# Critical isotherm of an itinerant ferromagnet: $H\propto M^5$

At the Curie temperature $T_c$, a model of spin fluctuations with conserved local amplitude has the critical isotherm
$$
\mu_0H=\frac{k_BT_A^3}{18\pi^2(2+\sqrt5)^2\,\mu_B T_c^2}\;p^5 ,\qquad p=\frac{M}{N_0\mu_B},
$$
to leading order for small $p$. Here $M$ is the total moment of $N_0$ magnetic sites, $H$ is the internal magnetic field, and $T_A$ is a temperature that sets how fast the inverse static susceptibility rises with wave vector. The derivation expresses the fluctuation amplitude through the susceptibility, expands it near the critical point, and solves the resulting differential equation for $H(M)$.

## 1. Conventions and premises

SI units are used. Spins are dimensionless, counted positive along their magnetic moment, and have a $g$-factor of two. With $\sigma=\langle S_i^z\rangle$ the mean spin per site,
$$
p=2\sigma,\qquad h=2\mu_B\mu_0H,
$$
where $h$ is the field in energy units and the Zeeman energy is $-h\sum_iS_i^z$. The susceptibility $\chi$ is the response of the spin per site to $h$, so it has the unit of an inverse energy. The case $h>0$, $\sigma>0$ is treated; reversal of all spins and of the field supplies the other sign.

The premises are as follows.

1. **Isotropy.** The system is invariant under a common rotation of spins and field. Its uniform susceptibility diverges at $T_c$ in zero field, where $\sigma=0$.
2. **Spectrum.** The wave vectors fill a sphere of radius $q_B$ that contains $N_0$ of them. With $\xi=q/q_B$, each spin component $\alpha$ has the relaxational susceptibility
$$
\chi_\alpha(\xi,\epsilon)=\frac{1}{2k_BT_A(y_\alpha+\xi^2)}\;\frac{\Gamma_\alpha}{\Gamma_\alpha-i\epsilon},\qquad
\Gamma_\alpha=2\pi k_BT_0\,\xi(y_\alpha+\xi^2),
$$
where $\epsilon$ is the excitation energy and $T_0$ sets the width of the spectrum. The constants $T_0$ and $T_A$ do not depend on the field. The two transverse components share $y_\alpha=y$, and the longitudinal one has $y_\alpha=y_z$.
3. **Amplitude conservation.** Along the isotherm $T=T_c$ the total local amplitude $\langle\mathbf S_i^2\rangle$, including zero-point fluctuations up to a fixed energy $\epsilon_c$, does not depend on $h$.
4. **Continuity and stability.** On this isotherm $y>0$ and $y_z\ge0$ for $\sigma>0$, $y$ is a differentiable function of $\sigma$, and both $y$ and $y_z$ tend to zero as $\sigma\to0$.

## 2. The two inverse susceptibilities

For $\epsilon=0$ and then $\xi\to0$ the assumed spectrum gives $\chi_\alpha=1/(2k_BT_Ay_\alpha)$. Thus $y_\alpha$ is a reduced inverse susceptibility.

To find the transverse one, add a small field $\delta h$ perpendicular to $h$. To first order the total field keeps its magnitude and turns by the angle $\delta h/h$. By isotropy the mean spin turns by the same angle, which produces a transverse component $\sigma\,\delta h/h$. Therefore $\chi_\perp=\sigma/h$. The longitudinal susceptibility is $d\sigma/dh$ by definition. It follows that
$$
y=\frac{h}{2k_BT_A\sigma},\qquad
y_z=\frac{1}{2k_BT_A}\frac{dh}{d\sigma}=\frac{d(\sigma y)}{d\sigma}=y+\sigma\frac{dy}{d\sigma}. \tag{1}
$$

## 3. The fluctuation amplitude

For one component, the fluctuation–dissipation theorem gives
$$
\langle(\delta S^\alpha)^2\rangle=3\int_0^1\!d\xi\,\xi^2\int_0^\infty\frac{d\epsilon}{\pi}\,\bigl[1+2n(\epsilon)\bigr]\operatorname{Im}\chi_\alpha(\xi,\epsilon),
\qquad n(\epsilon)=\frac{1}{e^{\epsilon/k_BT}-1}.
$$
The factor $3\xi^2d\xi$ is the fraction of wave vectors in a shell of the sphere. The term 1 in the bracket is the zero-point part, whose energy integral stops at $\epsilon_c$.

The imaginary part is
$$
\operatorname{Im}\chi_\alpha=\frac{1}{2k_BT_A(y_\alpha+\xi^2)}\frac{\epsilon\,\Gamma_\alpha}{\epsilon^2+\Gamma_\alpha^2}
=\frac{\pi T_0\,\xi}{T_A}\,\frac{\epsilon}{\epsilon^2+\Gamma_\alpha^2},
$$
because the factor $y_\alpha+\xi^2$ in $\Gamma_\alpha$ cancels the denominator.

**Thermal part.** Put $t=T/T_0$ and
$$
u=\frac{\Gamma_\alpha}{2\pi k_BT}=\frac{\xi(y_\alpha+\xi^2)}{t}.
$$
Binet's formula for the digamma function $\psi$, valid for $u>0$, gives
$$
\int_0^\infty\frac{\epsilon\,d\epsilon}{(\epsilon^2+\Gamma_\alpha^2)(e^{\epsilon/k_BT}-1)}=\frac12 f(u),\qquad
f(u)=\ln u-\frac1{2u}-\psi(u).
$$
The thermal amplitude of one component is therefore
$$
\frac{3T_0}{T_A}A(y_\alpha),\qquad A(y)=\int_0^1d\xi\,\xi^3f(u).
$$

**Zero-point part.** The energy integral is elementary:
$$
\int_0^{\epsilon_c}\frac{\epsilon\,d\epsilon}{\epsilon^2+\Gamma_\alpha^2}=\frac12\ln\!\left(1+\frac{\epsilon_c^2}{\Gamma_\alpha^2}\right).
$$
This part contributes
$$
\frac{3T_0}{T_A}Z(y_\alpha),\qquad
Z(y)=\frac12\int_0^1d\xi\,\xi^3\ln\!\left(1+\frac{\epsilon_c^2}{\Gamma^2}\right),\qquad \Gamma=2\pi k_BT_0\,\xi(y+\xi^2).
$$

**Conservation.** The total amplitude is the square of the mean spin plus the fluctuations of the three components:
$$
\langle\mathbf S_i^2\rangle=\sigma^2+\frac{3T_0}{T_A}\bigl[2\{A(y)+Z(y)\}+A(y_z)+Z(y_z)\bigr].
$$
At $T_c$ and $h=0$, the mean spin and both inverse susceptibilities vanish. Equating the amplitude at this point to that at another point of the same isotherm gives
$$
2D(y)+D(y_z)=\frac{T_A\sigma^2}{3T_0},\qquad
D(y)=A(0)-A(y)+Z(0)-Z(y), \tag{2}
$$
with $t=t_c=T_c/T_0$ in $A$. The growth of the ordered moment is thus paid for by a reduction of the fluctuations.

## 4. The square-root term

The recurrence $\psi(u)=\psi(1+u)-1/u$ separates the leading singular term of $f$ at small $u$:
$$
f(u)=\frac1{2u}+g(u),\qquad g(u)=\ln u-\psi(1+u).
$$

**Leading term.** Since $\xi^3/(2u)=t_c\xi^2/[2(y+\xi^2)]$, its contribution to $A(0)-A(y)$ is
$$
\frac{t_c}{2}\int_0^1\left[1-\frac{\xi^2}{y+\xi^2}\right]d\xi
=\frac{t_c}{2}\int_0^1\frac{y\,d\xi}{y+\xi^2}
=\frac{t_c}{2}\sqrt y\,\arctan\frac1{\sqrt y}.
$$
With $\arctan(1/\sqrt y)=\pi/2-\arctan\sqrt y$, this becomes
$$
\frac{\pi t_c}{4}\sqrt y-\frac{t_c}{2}\sqrt y\arctan\sqrt y .
$$
The subtracted term lies between 0 and $t_cy/2$, because $0\le\arctan s\le s$ for $s\ge0$.

**Remainder.** The derivative is $g'(u)=1/u-\psi'(1+u)$, where
$$
0<\psi'(1+u)=\sum_{k=1}^\infty\frac1{(u+k)^2}<\int_0^\infty\frac{ds}{(u+s)^2}=\frac1u .
$$
Hence $0<g'(u)<1/u$. At fixed $\xi$, $\partial u/\partial y=u/(y+\xi^2)$, and so
$$
0<\frac{\partial g}{\partial y}<\frac1{y+\xi^2}\le\frac1{\xi^2}.
$$
Integration over $y$ and then over $\xi$, with weight $\xi^3$, shows that the remainder lowers $A(0)-A(y)$ by an amount between 0 and $y\int_0^1\xi\,d\xi=y/2$.

**Zero-point part.** Differentiation gives
$$
-\frac{dZ}{dy}=\int_0^1d\xi\,\frac{\xi^3}{y+\xi^2}\,\frac{\epsilon_c^2}{\epsilon_c^2+\Gamma^2},
$$
which lies between 0 and $\int_0^1\xi\,d\xi=1/2$. Therefore $0\le Z(0)-Z(y)\le y/2$.

The three estimates combine to
$$
\left|D(y)-\frac{\pi t_c}{4}\sqrt y\right|\le\frac{1+t_c}{2}\,y. \tag{3}
$$
The square root comes from the thermal fluctuations of long wavelength. The zero-point fluctuations enter at order $y$, whatever the value of $\epsilon_c$.

## 5. The differential equation and its solution

Keeping the square-root terms in (2) gives
$$
\frac{\pi t_c}{4}\left(2\sqrt y+\sqrt{y_z}\right)=\frac{T_A\sigma^2}{3T_0}.
$$
Because $T_0t_c=T_c$, the width $T_0$ cancels:
$$
2\sqrt y+\sqrt{y+\sigma\frac{dy}{d\sigma}}=K\sigma^2,\qquad K=\frac{4T_A}{3\pi T_c}. \tag{4}
$$

Try $y=a\sigma^4$. Then $\sigma\,dy/d\sigma=4y$, hence $y_z=5y$, and (4) requires $(2+\sqrt5)\sqrt a=K$. This gives
$$
y=\left(\frac{K\sigma^2}{2+\sqrt5}\right)^2. \tag{5}
$$

A first-order differential equation has further solutions, so it remains to show that the premises select this one, and that the terms dropped from (2) do not alter its leading behaviour. Define
$$
w=\frac{y}{K^2\sigma^4},\qquad v=\sqrt w,\qquad \tau=\ln\sigma .
$$
Then (1) becomes
$$
\frac{y_z}{K^2\sigma^4}=5w+\frac{dw}{d\tau}.
$$
By (3), $D(y)=(\pi t_c/4)\sqrt y\,[1+e(y)]$ with
$$
|e(y)|\le\frac{2(1+t_c)}{\pi t_c}\sqrt y .
$$
The full balance (2) therefore reads
$$
2v\,[1+e(y)]+\sqrt{5w+\frac{dw}{d\tau}}\;[1+e(y_z)]=1 .
$$
Both corrections $e$ tend to zero as $\sigma\to0$. Once they are smaller than $1/2$ in magnitude, the two non-negative terms on the left bound $v$ by 1 and the square root by 2. The corrections can then be moved to the right as a remainder that tends to zero:
$$
\sqrt{5w+\frac{dw}{d\tau}}=1-2v+\eta,\qquad \eta\to0 .
$$
Squaring and using $w=v^2$ gives
$$
\frac{dw}{d\tau}=(1-2v)^2-5v^2+\eta'=\varphi(v)+\eta',\qquad \varphi(v)=1-4v-v^2, \tag{6}
$$
where $\eta'=2\eta(1-2v)+\eta^2$ also tends to zero because $v$ is bounded.

For $v\ge0$ the function $\varphi$ decreases strictly, and it vanishes at
$$
v^*=\sqrt5-2=\frac1{2+\sqrt5}.
$$
Suppose that $v$ does not tend to $v^*$ as $\sigma\to0$. Then for some $\delta$ with $0<\delta<v^*$ there are arbitrarily small $\sigma$ at which $|v-v^*|\ge\delta$. Let $m$ be the smaller of $\varphi(v^*-\delta)$ and $-\varphi(v^*+\delta)$, which are both positive, and start from such a $\sigma$ below which $|\eta'|<m/2$.

- If $v\le v^*-\delta$ there, then $dw/d\tau>m/2$. As $\sigma$ is lowered, $w$ falls, so $v$ stays in this range and the inequality persists. Then $w$ reaches zero at a finite $\tau$, that is, at some $\sigma>0$. This contradicts $y>0$.
- If $v\ge v^*+\delta$ there, then $dw/d\tau<-m/2$. As $\sigma$ is lowered, $w$ rises and the inequality persists. Then $w$ grows without bound as $\tau\to-\infty$. This contradicts $v\le1$.

Hence $v\to v^*$, and (5) is the leading behaviour of every solution of (2) that meets the premises. By (6), $dw/d\tau\to0$ as well, so $y_z/y\to5$.

## 6. The critical isotherm

From (1), $h=2k_BT_A\sigma y$. Inserting (5) gives
$$
h=\frac{32\,k_BT_A^3}{9\pi^2(2+\sqrt5)^2T_c^2}\,\sigma^5 .
$$
With $h=2\mu_B\mu_0H$ and $\sigma=p/2$, this becomes
$$
\boxed{\;\mu_0H=\frac{k_BT_A^3}{18\pi^2(2+\sqrt5)^2\mu_BT_c^2}\,p^5\;} \tag{7}
$$
The critical exponent defined by $H\propto M^\delta$ is $\delta=5$. Division by $p$ gives $\mu_0H/p\propto p^4$, so to leading order a plot of $M^4$ against $H/M$ at $T_c$ is a straight line through the origin:
$$
p^4=\frac{18\pi^2(2+\sqrt5)^2\mu_BT_c^2}{k_BT_A^3}\;\frac{\mu_0H}{p}.
$$
When $T_c$ is known, the slope of this line determines $T_A$. The width $T_0$ does not enter the slope.

## 7. Illustration: a model of Fe$_{1-x}$Co$_x$Si

Consider a model ferromagnet for Fe$_{1-x}$Co$_x$Si with one magnetic site per formula unit and the premises of section 1. Its parameters are assumed: $T_c=$ 40 K, $T_0=$ 200 K and $T_A=$ 5000 K. The composition $x$ enters through these parameters alone, and the results belong to the model. The task is to find the internal field that produces $p=$ 0.05 at $T_c$.

The mean spin is $\sigma=p/2=$ 0.0250, and the coefficient in (4) is
$$
K=\frac{4T_A}{3\pi T_c}=53.1.
$$
Equation (5) then gives $\sqrt y=$ 0.00783 and $y=$ 6.13 × 10⁻⁵, with $y_z=5y=$ 3.06 × 10⁻⁴. The field follows from (7):
$$
\mu_0H=0.0114\ \text{T}.
$$
On the plot of $p^4$ against $\mu_0H/p$, this state is the point with ordinate 6.25 × 10⁻⁶ and abscissa 0.228 T.

The bound (3) controls the terms left out of the balance. For $y_z=5y$, their sum relative to the retained terms is at most
$$
\frac{7(1+t_c)y/2}{(\pi t_c/4)(2+\sqrt5)\sqrt y}=\frac{14(1+t_c)}{\pi t_c(2+\sqrt5)}\sqrt y=0.0494.
$$
Direct integration of $2D(y)+D(5y)$, with $\epsilon_c\to\infty$, gives 1.019 times the right-hand side of (2), which is within this bound. The bound is proportional to $p^2$, since $\sqrt y\propto p^2$.

The field needed at $T_c$ stays very small at first and then rises steeply with the moment, and a larger $T_A$ raises it at every $p>0$. The curves show the leading-order isotherm (7) for $T_A=$ 4000 K, 5000 K and 6000 K, with $T_c=$ 40 K held fixed. The vertical line marks the moment $p=$ 0.05 of the example.

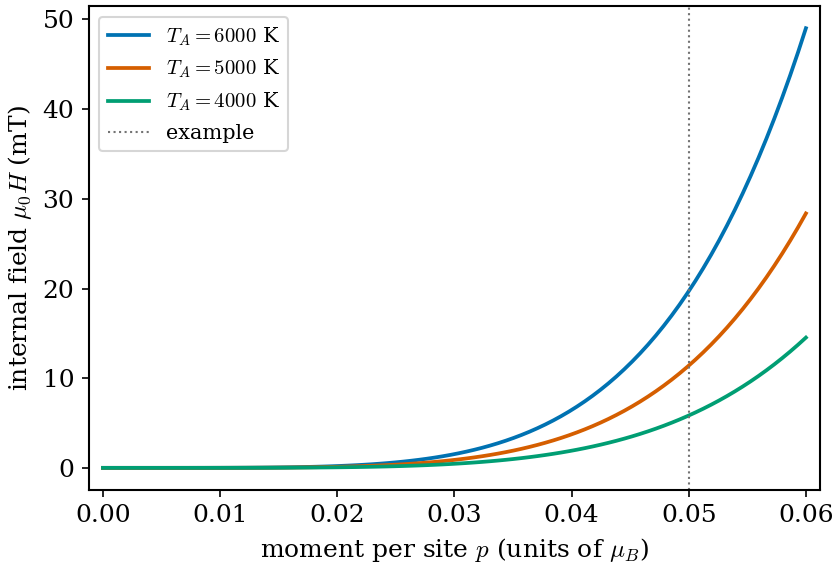

